\section*{Phonon-controlled temperature coefficient of breakdown}

\subsection*{Result}

A photodiode has a multiplication region of fixed width $W$ with a uniform field of magnitude $E$. The breakdown voltage $V_B=E_BW$ is the total potential drop across this region at breakdown, so it includes the built-in potential. Let $\alpha$ and $\beta$ be the ionisation coefficients of electrons and holes, that is, the mean numbers of ionising events per carrier and per unit path. The premises are:

\begin{itemize}
\item The coefficients are local and depend on field and temperature through one product, $S=E\lambda(T)$. Thus $\alpha=f(S)$ and $\beta=g(S)$. Both functions are continuous, positive for $S>0$ and zero at $S=0$. The ionisation thresholds and all other parameters in $f$ and $g$ are independent of temperature.
\item The mean free path is limited by phonons of one fixed energy $E_p$:
\begin{equation}
\lambda(T)=\frac{\lambda_0}{2n+1}=\lambda_0\tanh\frac{E_p}{2k_BT},\qquad n=\frac{1}{e^{E_p/k_BT}-1}.
\label{eq:lambda}
\end{equation}
\item The diode breaks down at some finite field.
\end{itemize}

Then, with $V_0=\lim_{T\to0}V_B(T)$,
\begin{equation}
V_B(T)=V_0\coth\frac{E_p}{2k_BT},
\label{eq:VB}
\end{equation}
\begin{equation}
\gamma(T)\equiv\frac{1}{V_B}\frac{dV_B}{dT}=\frac{E_p}{k_BT^2\sinh(E_p/k_BT)}.
\label{eq:gamma}
\end{equation}

For $k_BT\gg E_p$ the coefficient tends to $1/T$.

\subsection*{Data for the example}

A model GaAs diode is held at $T_r=350$ K, where its breakdown voltage has the assumed value $V_r=40$ V. The phonon energy is identified with the longitudinal optical quantum, $E_p=hc\tilde\nu$. The compiled value $\tilde\nu=293$ cm$^{-1}$ (Han 2011, temperature not stated) gives $E_p=36.3$ meV. The breakdown voltage is wanted at $T_c=77$ K. The voltages below are those of this model.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong.} It starts from the coefficient at $T_r$. Equation (\ref{eq:gamma}) gives $\gamma(T_r)=0.227$ \% per kelvin, hence a slope $V_r\gamma(T_r)=90.7$ mV/K. The attempt then uses this slope at every lower temperature:
\begin{equation}
V_{\mathrm{lin}}(T)=V_r\left[1+\gamma(T_r)(T-T_r)\right]\qquad\mbox{(wrong as a law for }V_B\mbox{)}.
\label{eq:wrong}
\end{equation}
At $T_c$ it obtains $V_{\mathrm{lin}}=15.2$ V, which is the wrong answer.

\subsection*{The symptom}

By Eq.~(\ref{eq:lambda}), $\lambda$ cannot exceed $\lambda_0$. By Eq.~(\ref{eq:VB}), the breakdown voltage therefore cannot fall below
\begin{equation}
V_0=V_r\tanh\frac{E_p}{2k_BT_r},
\label{eq:floor}
\end{equation}
which is 21.5 V here. The wrong answer lies below this floor. Since $V_B/V_0=2n+1$, it corresponds to the phonon occupation
\begin{equation}
n_{\mathrm{lin}}=\frac12\left(\frac{V_{\mathrm{lin}}}{V_0}-1\right)=-0.146.
\end{equation}
A mean number of phonons cannot be negative.

\subsection*{The faulty line}

The fault is in Eq.~(\ref{eq:wrong}). The value of $\gamma(T_r)$ is correct, but it fixes the tangent to $V_B(T)$ at $T_r$. The attempt treats this tangent as the whole curve, although the slope changes with the phonon occupation.

\subsection*{Mended derivation}

\textbf{Breakdown condition.} Electrons enter at $x=0$ and drift towards $x=W$; no holes enter at $x=W$. Let $J_n$ and $J_p$ be the magnitudes of the electron and hole current densities. In the steady state $J=J_n+J_p$ is constant, and
\begin{equation}
\frac{dJ_n}{dx}=\alpha J_n+\beta J_p=(\alpha-\beta)J_n+\beta J.
\end{equation}
With $J_n(W)=J$ and the multiplication $M=J/J_n(0)$, integration gives
\begin{equation}
1-\frac1M=\int_0^W\alpha\,e^{-(\alpha-\beta)x}\,dx.
\label{eq:M}
\end{equation}
Breakdown is the first field, counted upwards from zero, at which the right-hand side reaches 1. For $\alpha\ne\beta$ this requires
\begin{equation}
(\alpha-\beta)W=\ln\frac{\alpha}{\beta},
\label{eq:cond}
\end{equation}
and for $\alpha=\beta$ it requires $\alpha W=1$.

\textbf{Scaling.} Insert $\alpha=f(S)$ and $\beta=g(S)$. Because $W$, $f$ and $g$ do not depend on temperature, the condition contains $S$ as its single variable. Its smallest positive root $S_B$ is therefore the same at every temperature. At fixed $T$, $S$ rises in proportion to $E$, so this root is the one reached first. Hence
\begin{equation}
E_B(T)=\frac{S_B}{\lambda(T)},\qquad V_B(T)=\frac{S_BW}{\lambda_0}\coth\frac{E_p}{2k_BT}.
\end{equation}
The hyperbolic cotangent tends to 1 as $T\to0$, so $V_0=S_BW/\lambda_0$. This proves Eq.~(\ref{eq:VB}).

\textbf{Temperature coefficient.} Set $u=E_p/(2k_BT)$, so that $du/dT=-u/T$. Then
\begin{equation}
\gamma=\frac{d\ln\coth u}{du}\,\frac{du}{dT}
=\left(-\frac{2}{\sinh2u}\right)\left(-\frac uT\right)
=\frac{2u}{T\sinh2u}.
\end{equation}
Substitution of $2u=E_p/(k_BT)$ proves Eq.~(\ref{eq:gamma}). As $u\to0$, $2u/\sinh2u\to1$, which gives the stated limit $1/T$.

\textbf{Change of slope.} The derivative of the voltage itself is
\begin{equation}
\frac{dV_B}{dT}=V_0\,\frac{2k_B}{E_p}\left(\frac{u}{\sinh u}\right)^2.
\label{eq:slope}
\end{equation}
The series $\sinh u/u=1+u^2/6+\cdots$ has positive coefficients, so $u/\sinh u$ falls as $u$ grows. Since $u$ grows on cooling, the slope falls on cooling and tends to zero as $T\to0$.

\textbf{Replacement for the faulty line.} The ratio of Eq.~(\ref{eq:VB}) at two temperatures eliminates $V_0$:
\begin{equation}
V_B(T)=V_r\,\frac{\tanh(E_p/2k_BT_r)}{\tanh(E_p/2k_BT)}.
\label{eq:mended}
\end{equation}
At $T_c$ this gives $V_B=21.7$ V, above the floor of Eq.~(\ref{eq:floor}).

\subsection*{Size of the error}

For $T_c<T_r$ the error of the linear law is
\begin{equation}
V_B(T_c)-V_{\mathrm{lin}}(T_c)=\int_{T_c}^{T_r}\left[\left.\frac{dV_B}{dT}\right|_{T_r}-\frac{dV_B}{dT}\right]dT>0.
\end{equation}
The integrand is positive below $T_r$ by Eq.~(\ref{eq:slope}), so the linear law underestimates the breakdown voltage at every lower temperature.

Temperature is varied in the figure, which compares $V_B(T)$ from Eq.~(\ref{eq:mended}) with the linear law of Eq.~(\ref{eq:wrong}) for fixed $E_p=36.3$ meV and $V_r=40$ V at $T_r=350$ K. The two curves touch at $T_r$ and separate on cooling. The breakdown voltage levels off at the floor $V_0$, whereas the linear law has already crossed this floor before $T_c$ is reached.

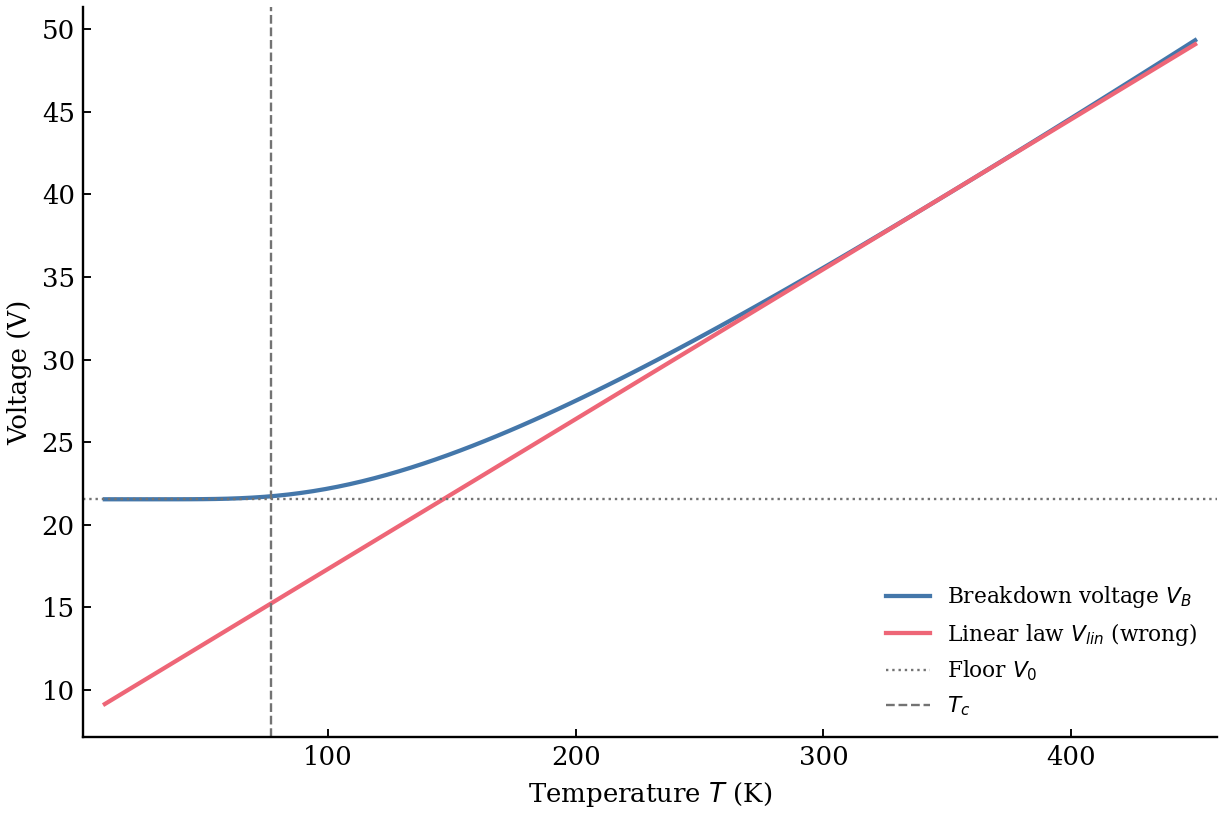

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Value \\
\hline
Slope $dV_B/dT$ at $T_r$ & 90.7 mV/K \\
Slope $dV_B/dT$ at $T_c$ & 12.9 mV/K \\
Linear extrapolation to $T_c$ (wrong) & 15.2 V \\
Breakdown voltage at $T_c$ & 21.7 V \\
Underestimate & 6.49 V \\
Underestimate relative to $V_B(T_c)$ & 29.9 \% \\
\hline
\end{tabular}
\end{center}

The error changes the operating mode. Suppose the cold diode is to count single photons with an excess voltage of 3 V above breakdown, and the wrong value is taken as the breakdown voltage. The total junction voltage is then set to 18.2 V, which is still below $V_B(T_c)$. The integral in Eq.~(\ref{eq:M}) stays below 1, $M$ is finite, and the diode works in linear multiplication instead of above breakdown.